## Appendix: Count variance for a finite number of scatterers

**Where Gaussian statistics enters.** For a classical, stationary, polarised field at a point detector without dead time, the probability of $m$ counts in a gate of length $T$ is given by Mandel's formula

$$P(m,T)=\left\langle \frac{W^m e^{-W}}{m!}\right\rangle,\qquad W=\eta\int_0^T I(t)\,dt,$$

with intensity $I$ and constant sensitivity $\eta$. The Poisson moments at given $W$ yield $\langle m\rangle=\langle W\rangle$ and $\mathrm{Var}(m)=\langle m\rangle+\mathrm{Var}(W)$. With $g_2(\tau)=\langle I(0)I(\tau)\rangle/\langle I\rangle^2$,

$$\mathrm{Var}(m)=\langle m\rangle+\frac{2\langle m\rangle^2}{T^2}\int_0^T (T-\tau)\,[g_2(\tau)-1]\,d\tau. \tag{1}$$

The assumption of a circular Gaussian field enters here, through the Siegert relation $g_2=1+|g_1|^2$, where $g_1$ is the normalised field correlation. For $|g_1|=e^{-\gamma|\tau|}$ and $x=\gamma T$,

$$\mathrm{Var}(m)=\langle m\rangle+\frac{\langle m\rangle^2}{M},\qquad \frac1M=\frac{e^{-2x}+2x-1}{2x^2}. \tag{2}$$

For $x\ll1$, $M\to1$, giving the Bose–Einstein variance. For $x\gg1$, $M\simeq T/\tau_c$, with $\tau_c=\int_{-\infty}^{\infty}|g_1|^2d\tau=1/\gamma$.

**Dropping the assumption.** Let $N$ identical, independent Brownian spheres, uniformly illuminated, scatter singly with scattering vector $\mathbf q$:

$$I(t)=I_1\Big|\sum_{j=1}^N e^{i\phi_j(t)}\Big|^2,\qquad \phi_j=\mathbf q\cdot\mathbf r_j.$$

Take the initial phases as independent and uniform, and $N$ as constant within a gate but varying over the ensemble of gates with mean $\bar N$. For an observed cube of side $L$ and diffusion coefficient $D$, these premises require $qL\gg1$ and $\sqrt{2DT}\ll L$. Displacements along $\mathbf q$ are Gaussian with variance $2D|\tau|$, so $|g_1|=e^{-\gamma|\tau|}$ with $\gamma=Dq^2$.

The product $I(0)I(\tau)$ is a sum of terms $I_1^2\exp i[\phi_j(0)-\phi_k(0)+\phi_l(\tau)-\phi_n(\tau)]$. Two classes survive the phase average. The $N^2$ terms with $j=k$, $l=n$ each give $I_1^2$. The $N(N-1)$ terms with $j=n\ne k=l$ each give $I_1^2|g_1|^2$. Averaging over $N$, with $\langle I\rangle=\bar N I_1$,

$$g_2=1+\frac{\mathrm{Var}(N)}{\bar N^2}+\frac{\langle N(N-1)\rangle}{\bar N^2}|g_1|^2. \tag{3}$$

For an open volume within a much larger suspension, independent spheres have Poissonian $N$: $\mathrm{Var}(N)=\bar N$ and $\langle N(N-1)\rangle=\bar N^2$. Inserting (3) into (1) gives

$$\boxed{\mathrm{Var}(m)=\langle m\rangle+\langle m\rangle^2\left(\frac1M+\frac1{\bar N}\right)} \tag{4}$$

and (2) is recovered as $\bar N\to\infty$. The relative increase over (2) is

$$\delta=\frac{M}{\bar N}\,\frac{\langle m\rangle}{\langle m\rangle+M}.$$

If instead $N$ is the same in every gate, (3) replaces $1/M$ by $(1-1/N)/M$, and the correction has the opposite sign.

**Size of the correction.** Consider laser light scattered by polystyrene spheres, with $\tau_c=$ 1 ms. The model assumes $q=$ 20 µm$^{-1}$, $L=$ 20 µm, a concentration of 2.5 × 10¹⁰ cm$^{-3}$ and a mean count rate of 50 ms$^{-1}$. Then $\bar N=$ 200 and $qL=$ 400.

| $T$ (ms) | $\langle m\rangle$ | $M$ | $\delta$ (%) |
|---|---|---|---|
| 0.1 | 5 | 1.07 | 0.44 |
| 1 | 50 | 1.76 | 0.85 |
| 10 | 500 | 10.5 | 5.2 |
| 100 | 5000 | 101 | 49 |

A longer gate averages the interference term down as $1/M$ but leaves the number term $1/\bar N$ unchanged. The two are equal when $M=\bar N$, at $T=$ 199 ms, where $\sqrt{2DT}/L=$ 0.050. In this model the Gaussian assumption therefore costs less than one per cent of the variance for gates up to $\tau_c$, whereas at $T=$ 100 ms the variance exceeds (2) by about one half.

Going from (2) to (4) adds the constant $1/\bar N$ to the relative variance $\mathrm{Var}(m)/\langle m\rangle^2$, which is plotted against the gate length for $\tau_c=$ 1 ms, $\bar N=$ 200 and a mean count rate of 50 ms$^{-1}$. For short gates the two results are indistinguishable, and both lie above $1/M$ by the shot-noise term $1/\langle m\rangle$. For long gates the Gaussian result keeps falling as $1/T$, whereas (4) bends towards $1/\bar N$, the larger term beyond $T=$ 199 ms.

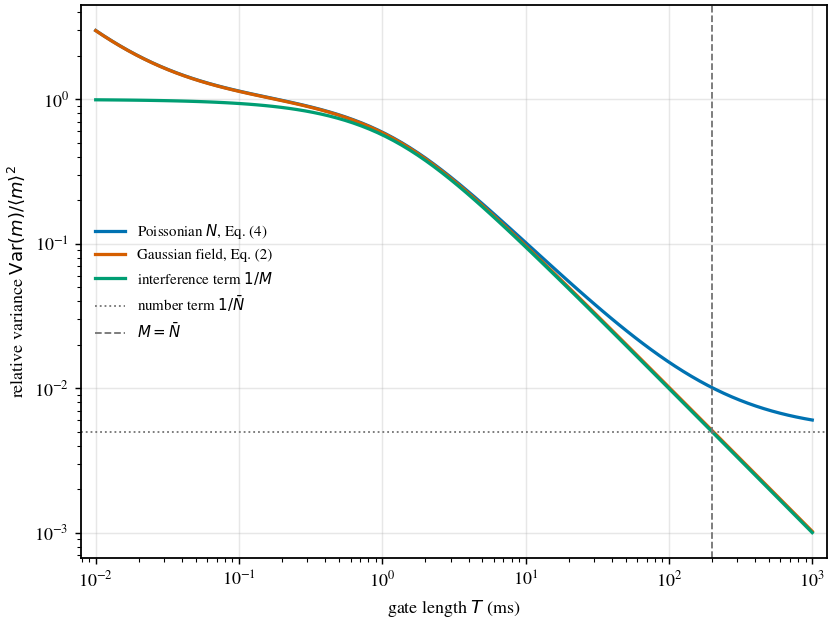

